# Free-energy decay of transient drift-diffusion

## Premises and conventions

Let $\Omega$ be a bounded, connected semiconductor region at uniform temperature $T$, with outward unit normal $\nu$. The elementary charge is $q>0$ and the thermal voltage is $V_T=k_BT/q$. The permittivity $\varepsilon(x)>0$ and the net ionised doping $C(x)$, donors minus acceptors, do not change with time. The intrinsic density $n_i$ is uniform. The electrostatic potential $\psi$ and the densities $n,p>0$ of electrons and holes obey

$$
-\nabla\cdot(\varepsilon\nabla\psi)=q(p-n+C), \tag{1}
$$

$$
\partial_t n=\frac1q\nabla\cdot J_n-R,\qquad
\partial_t p=-\frac1q\nabla\cdot J_p-R. \tag{2}
$$

Boltzmann statistics define the quasi-Fermi potentials $\phi_n$ and $\phi_p$ through

$$
n=n_i\,e^{(\psi-\phi_n)/V_T},\qquad p=n_i\,e^{(\phi_p-\psi)/V_T}. \tag{3}
$$

The current densities and the net recombination rate are

$$
J_n=-q\mu_n n\nabla\phi_n,\qquad J_p=-q\mu_p p\nabla\phi_p,\qquad R=r\,(np-n_i^2), \tag{4}
$$

with mobilities $\mu_n,\mu_p>0$ and a coefficient $r\ge0$. All three may depend on position, densities and field.

The boundary consists of two kinds of parts:

- On an **ohmic contact at zero bias**, $\phi_n=\phi_p=0$ and $\psi=\psi^*$, where $\psi^*$ is the equilibrium potential defined below.
- On an **insulated part**, $\nu\cdot J_n=\nu\cdot J_p=0$ and $\varepsilon\,\nu\cdot\nabla\psi=0$.

The solution is taken to be smooth enough for differentiation under the integral and for the divergence theorem.

## The equilibrium state and the functional

The equilibrium state has both quasi-Fermi potentials equal to zero:

$$
n^*=n_i\,e^{\psi^*/V_T},\qquad p^*=n_i\,e^{-\psi^*/V_T},\qquad
-\nabla\cdot(\varepsilon\nabla\psi^*)=q(p^*-n^*+C), \tag{5}
$$

with $\psi^*$ equal to the built-in value on the contacts and $\varepsilon\,\nu\cdot\nabla\psi^*=0$ on insulated parts. Such a solution is assumed to exist.

It is unique. Let $\psi_1,\psi_2$ be two solutions and $w=\psi_1-\psi_2$. Subtract their Poisson equations, multiply by $w$ and integrate. The boundary term vanishes, and

$$
\int_\Omega\Big[\varepsilon|\nabla w|^2+2qn_i\Big(\sinh\frac{\psi_1}{V_T}-\sinh\frac{\psi_2}{V_T}\Big)w\Big]dx=0 .
$$

Both terms are nonnegative because $\sinh$ increases. The second vanishes only where $w=0$, so $w=0$ throughout $\Omega$.

With $\delta=\psi-\psi^*$, define the free energy relative to equilibrium:

$$
\mathcal F=\int_\Omega\Big\{\frac{\varepsilon}{2}|\nabla\delta|^2
+k_BT\Big[n\ln\frac n{n^*}-n+n^*+p\ln\frac p{p^*}-p+p^*\Big]\Big\}dx. \tag{6}
$$

The field energy here is that of the deviation $\nabla\delta$ from the built-in field. The bracket is the relative entropy of the carriers.

Every part of $\mathcal F$ is nonnegative. For the carriers, write $n\ln(n/n^*)-n+n^*=n^*g(n/n^*)$ with

$$
g(u)=u\ln u-u+1,\qquad g'(u)=\ln u,\qquad g(1)=0. \tag{7}
$$

The derivative is negative for $u<1$ and positive for $u>1$, so $g(u)\ge0$, with equality at $u=1$ alone. Hence $\mathcal F=0$ requires $n=n^*$, $p=p^*$ and $\nabla\delta=0$.

## Time derivative of the free energy

The reference state is independent of time. By (7),

$$
\frac{d\mathcal F}{dt}=\int_\Omega\Big[\varepsilon\nabla\delta\cdot\nabla\partial_t\psi
+k_BT\ln\frac n{n^*}\,\partial_tn+k_BT\ln\frac p{p^*}\,\partial_tp\Big]dx. \tag{8}
$$

**Step 1: the field term.** The doping is fixed, so the time derivative of (1) is $-\nabla\cdot(\varepsilon\nabla\partial_t\psi)=q(\partial_tp-\partial_tn)$. Integration by parts gives

$$
\int_\Omega\varepsilon\nabla\delta\cdot\nabla\partial_t\psi\,dx
=\int_{\partial\Omega}\delta\,\varepsilon\,\nu\cdot\nabla\partial_t\psi\,dS
+q\int_\Omega\delta\,(\partial_tp-\partial_tn)\,dx. \tag{9}
$$

The surface integral vanishes: $\delta=0$ on the contacts, and $\varepsilon\,\nu\cdot\nabla\partial_t\psi=0$ on insulated parts.

**Step 2: the carrier terms.** Divide (3) by the densities in (5), take logarithms and use $k_BT=qV_T$:

$$
k_BT\ln\frac n{n^*}=q(\delta-\phi_n),\qquad
k_BT\ln\frac p{p^*}=q(\phi_p-\delta). \tag{10}
$$

**Step 3: cancellation of the potential.** Insert (9) and (10) into (8). The terms with $\delta$ are $q\delta(\partial_tp-\partial_tn)+q\delta\,\partial_tn-q\delta\,\partial_tp=0$. What remains is

$$
\frac{d\mathcal F}{dt}=q\int_\Omega\big(\phi_p\,\partial_tp-\phi_n\,\partial_tn\big)dx. \tag{11}
$$

**Step 4: the continuity equations.** From (2) and (4),

$$
\partial_tn=-\nabla\cdot(\mu_nn\nabla\phi_n)-R,\qquad
\partial_tp=\nabla\cdot(\mu_pp\nabla\phi_p)-R .
$$

Multiply by the factors in (11) and integrate by parts:

$$
-\int_\Omega\phi_n\,\partial_tn\,dx=-\int_\Omega\mu_nn|\nabla\phi_n|^2dx+\int_\Omega R\,\phi_n\,dx
+\int_{\partial\Omega}\phi_n\mu_nn\,\nu\cdot\nabla\phi_n\,dS,
$$

$$
\int_\Omega\phi_p\,\partial_tp\,dx=-\int_\Omega\mu_pp|\nabla\phi_p|^2dx-\int_\Omega R\,\phi_p\,dx
+\int_{\partial\Omega}\phi_p\mu_pp\,\nu\cdot\nabla\phi_p\,dS.
$$

Both surface integrals vanish, since each quasi-Fermi potential is zero on the contacts and each normal current is zero on insulated parts. The sum is the decay law

$$
\boxed{\;\frac{d\mathcal F}{dt}=-\mathcal D,\qquad
\mathcal D=q\int_\Omega\Big[\mu_nn|\nabla\phi_n|^2+\mu_pp|\nabla\phi_p|^2+R(\phi_p-\phi_n)\Big]dx\;} \tag{12}
$$

**Step 5: signs.** The first two terms of $\mathcal D$ are nonnegative because mobilities and densities are positive. For the third, (3) gives $np=n_i^2e^{(\phi_p-\phi_n)/V_T}$, so

$$
R(\phi_p-\phi_n)=r\,n_i^2\big(e^{(\phi_p-\phi_n)/V_T}-1\big)(\phi_p-\phi_n)\ge0 . \tag{13}
$$

The two factors after $rn_i^2$ have the same sign. Recombination and generation therefore both lower $\mathcal F$.

## When the decay stops

Suppose $\mathcal D=0$ and there is at least one contact. Then $\nabla\phi_n=\nabla\phi_p=0$, and the contact values make both potentials zero in $\Omega$. Equation (1) becomes the Poisson equation in (5), whose solution is unique. The state is the equilibrium state. Away from equilibrium $\mathcal F$ thus decreases strictly.

If the whole boundary is insulated, the derivation of (12) still applies. The potential $\psi$ is then fixed up to an additive function of time, which also shifts $\phi_n$ and $\phi_p$. This leaves (12) unchanged, because $\mathcal F$ and $\mathcal D$ contain only the densities, gradients of the potentials and the difference $\phi_p-\phi_n$. If also $r>0$, $\mathcal D=0$ forces $\phi_n=\phi_p=\text{const}$. The constant can be shifted to zero, and the state is again the equilibrium state. If $r=0$, two different constants are possible, and the decay can stop at a state with $np\ne n_i^2$.

## The instant of the short circuit

Let a diode carry the forward bias $V$ on its p contact, with the n contact at zero. At $t=0$ the p contact is switched to zero. The densities are taken as continuous through the switch. Equation (1) then has the same charge before and after, so the potential changes by a solution of the charge-free equation:

$$
\psi_+=\psi_--V\chi,\qquad \nabla\cdot(\varepsilon\nabla\chi)=0, \tag{14}
$$

with $\chi=1$ on the p contact, $\chi=0$ on the n contact and $\varepsilon\,\nu\cdot\nabla\chi=0$ on insulated parts. Since $n$ and $p$ are unchanged, (3) shows that $\phi_n$ and $\phi_p$ also change by $-V\chi$. Both now vanish on both contacts, as (12) requires. The initial value of $\mathcal F$ must be computed with $\psi_+$, not with $\psi_-$.

## Decay under backward Euler steps

The law carries over to an implicit time step. Let superscript $k$ mark the old level and $k+1$ the new one, and let

$$
\frac{n^{k+1}-n^k}{\Delta t}=\frac1q\nabla\cdot J_n^{k+1}-R^{k+1},\qquad
\frac{p^{k+1}-p^k}{\Delta t}=-\frac1q\nabla\cdot J_p^{k+1}-R^{k+1},
$$

with (1), (3) and the boundary conditions satisfied at both levels. Space is left continuous. Two algebraic identities replace the chain rule. For the field,

$$
\tfrac12|\nabla\delta^{k+1}|^2-\tfrac12|\nabla\delta^k|^2
=\nabla\delta^{k+1}\cdot\nabla(\delta^{k+1}-\delta^k)-\tfrac12|\nabla(\delta^{k+1}-\delta^k)|^2 .
$$

For the electrons, the entropy density $f(n)=n\ln(n/n^*)-n+n^*$ satisfies

$$
f(n^{k+1})-f(n^k)=(n^{k+1}-n^k)\ln\frac{n^{k+1}}{n^*}
-\Big[n^k\ln\frac{n^k}{n^{k+1}}-n^k+n^{k+1}\Big],
$$

and the holes obey the same identity. The terms linear in the increments pass through Steps 1 to 4 with $\partial_t$ replaced by the difference, and give $-\Delta t\,\mathcal D^{k+1}$. Therefore

$$
\mathcal F^{k+1}-\mathcal F^k=-\Delta t\,\mathcal D^{k+1}-\mathcal H, \tag{15}
$$

where $\mathcal H$ is the functional (6) of the old state with the new state as its reference. By (7), $\mathcal H\ge0$. Each step that has a solution with positive densities lowers $\mathcal F$ or leaves it unchanged, whatever the size of $\Delta t>0$. The term $\mathcal H$ is the decay in the step beyond $\Delta t\,\mathcal D^{k+1}$.

## Illustration: stored holes in a shorted silicon diode

**Model.** A silicon p-n diode at 300 K is shorted after a forward bias of 0.7 V. The calculation follows the holes stored in its uniform n-type base, $0<x<W$, between the edge of the space-charge layer and the n contact. The model rests on these premises:

- The base has an assumed donor density $N_D=$ 10¹⁷ cm$^{-3}$ and an assumed fixed width $W=$ 5 µm.
- Injection is low: $\psi=\psi^*$, $n=n^*=N_D$ and $\phi_n=0$ in the base.
- Time zero is the moment when the potential has returned to $\psi^*$ while the holes still have their forward-bias profile. From then on $\phi_p=0$ at both planes.
- The hole mobility is an assumed 400 cm$^2$ V$^{-1}$ s$^{-1}$. The lifetime $\tau=1/(rN_D)$ is an assumed constant of 20 ns.

The intrinsic density follows from $n_i=\sqrt{N_cN_v}\,e^{-E_g/(2k_BT)}$. The gap is $E_g=$ 1.12 eV (compiled value, Wing 2021), and the assumed effective densities of states are $N_c=$ 3 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$. This gives $n_i=$ 9.58 × 10⁹ cm$^{-3}$ and $p^*=n_i^2/N_D=$ 918 cm$^{-3}$.

**Reduced balance.** The deviation field and the electron term in (6) vanish by premise. With $\phi_n=0$, Steps 2 to 4 for the holes alone give, per area $A$,

$$
\frac{\mathcal F}{A}=k_BT\int_0^W p^*g\Big(\frac p{p^*}\Big)dx,\qquad
\frac{d}{dt}\frac{\mathcal F}{A}=-q\int_0^W\Big[\mu_pp(\partial_x\phi_p)^2+\frac{p-p^*}{\tau}\phi_p\Big]dx. \tag{16}
$$

The field is zero in the uniform base, so $p=p^*e^{\phi_p/V_T}$ and the hole current is pure diffusion with $D_p=\mu_pV_T$.

**Hole profile.** Use $s=x/W$, $\theta=D_pt/W^2$, $\kappa^2=W^2/(D_p\tau)$ and $B=e^{V/V_T}-1$, and write $u=p/p^*=1+By$. The continuity equation becomes

$$
\partial_\theta y=\partial_s^2y-\kappa^2y .
$$

Before the short, $y$ is stationary with $y=1$ at $s=0$ and $y=0$ at $s=1$, so $y_0=\sinh[\kappa(1-s)]/\sinh\kappa$. After it, $y=0$ at both ends. Two integrations by parts give the sine coefficients of $y_0$:

$$
2\int_0^1y_0\sin(m\pi s)\,ds=\frac{2m\pi}{m^2\pi^2+\kappa^2}.
$$

Each sine mode decays at the rate $m^2\pi^2+\kappa^2$, so for $t>0$

$$
y(s,\theta)=\sum_{m=1}^{\infty}\frac{2m\pi}{m^2\pi^2+\kappa^2}\sin(m\pi s)\,e^{-(m^2\pi^2+\kappa^2)\theta}. \tag{17}
$$

**Energy and dissipation.** Since $\phi_p=V_T\ln u$, (16) takes the form

$$
\frac{\mathcal F}{A}=k_BTp^*W\int_0^1g(u)\,ds,\qquad
\frac{\mathcal D}{A}=\frac{k_BTp^*D_p}{W}\int_0^1\Big[\frac{(\partial_su)^2}{u}+\kappa^2(u-1)\ln u\Big]ds. \tag{18}
$$

The first term of $\mathcal D$ is the transport loss, the second the recombination loss. Because $\ln u=0$ at both ends, integration by parts gives the transport integral the form used for its evaluation:

$$
\int_0^1\frac{(\partial_su)^2}{u}\,ds=-\int_0^1\ln u\;\partial_s^2u\,ds. \tag{19}
$$

With $\kappa^2=$ 1.21 , the profile $y_0$ at $t=0$ and the first four terms of (17) at later times, the model gives:

| $t$ (ns) | $\mathcal F/A$ (J m$^{-2}$) | transport loss (W m$^{-2}$) | recombination loss (W m$^{-2}$) |
|---|---|---|---|
| 0 | 1.27 × 10⁻⁴ | – | – |
| 2 | 3.83 × 10⁻⁵ | 1.63 × 10⁴ | 2000 |
| 5 | 9.15 × 10⁻⁶ | 3900 | 477 |
| 10 | 8.33 × 10⁻⁷ | 356 | 43.6 |

The free energy falls from row to row, and both losses are positive. At 2 ns the slope $-d\mathcal F/dt$, taken from differences of the free energy itself, agrees with the sum of the two losses.

The peak of the hole density moves from the edge of the space-charge layer into the interior of the base and shrinks as the stored holes disappear. The curves show $p(x)$ at $t=0$, 2 ns and 5 ns for a prior bias of 0.7 V, with $W=$ 5 µm, $\mu_p=$ 400 cm$^2$ V$^{-1}$ s$^{-1}$ and $\tau=$ 20 ns. After the short, the density slopes down towards both planes, so holes diffuse out at both ends.

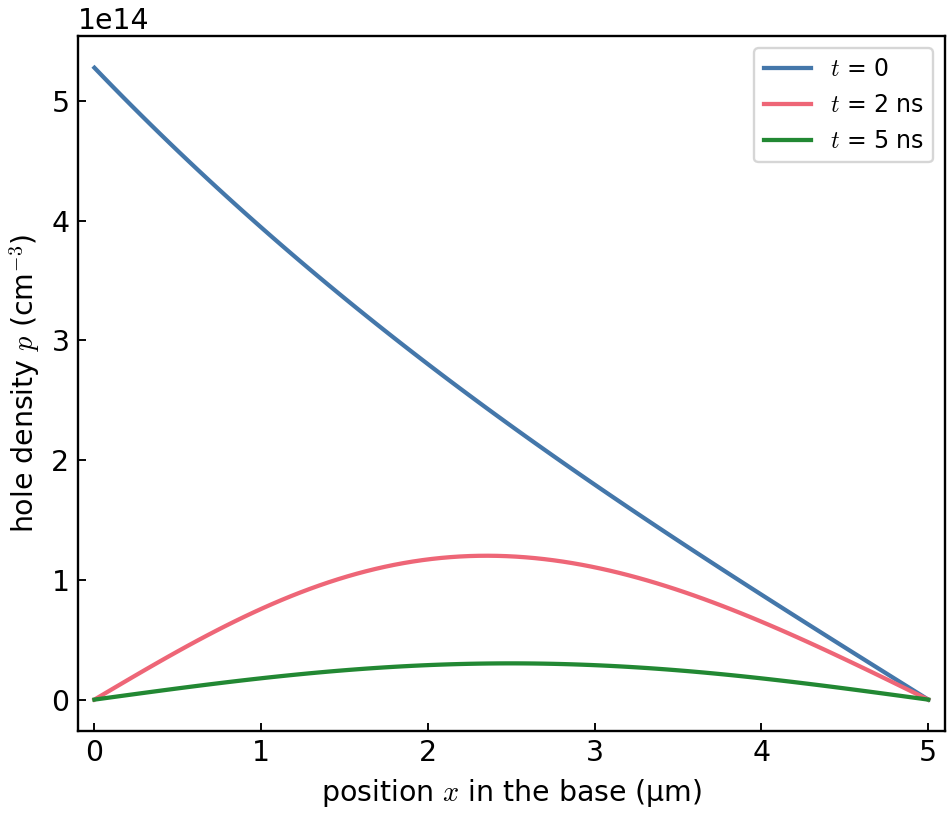

The ratio of the losses follows from the slowest mode. When $y\propto\sin\pi s$, (19) gives $\int_0^1(\partial_su)^2/u\,ds=\pi^2\int_0^1(u-1)\ln u\,ds$. Transport loss then exceeds recombination loss by the factor $\pi^2/\kappa^2=$ 8.16, which the last row reproduces.

**Check of low injection.** The largest initial hole density is $p^*e^{V/V_T}=$ 5.28 × 10¹⁴ cm$^{-3}$, below one hundredth of $N_D$. If neutrality is restored through $n-n^*=p-p^*$, an electron entropy term appears. From $\ln u\le u-1$ follows $g(u)\le(u-1)^2$, so this term is at most $k_BT\int_0^W(p-p^*)^2/N_D\,dx$ per area. At $t=0$ that bound is a fraction 1.3 × 10⁻⁴ of the hole free energy.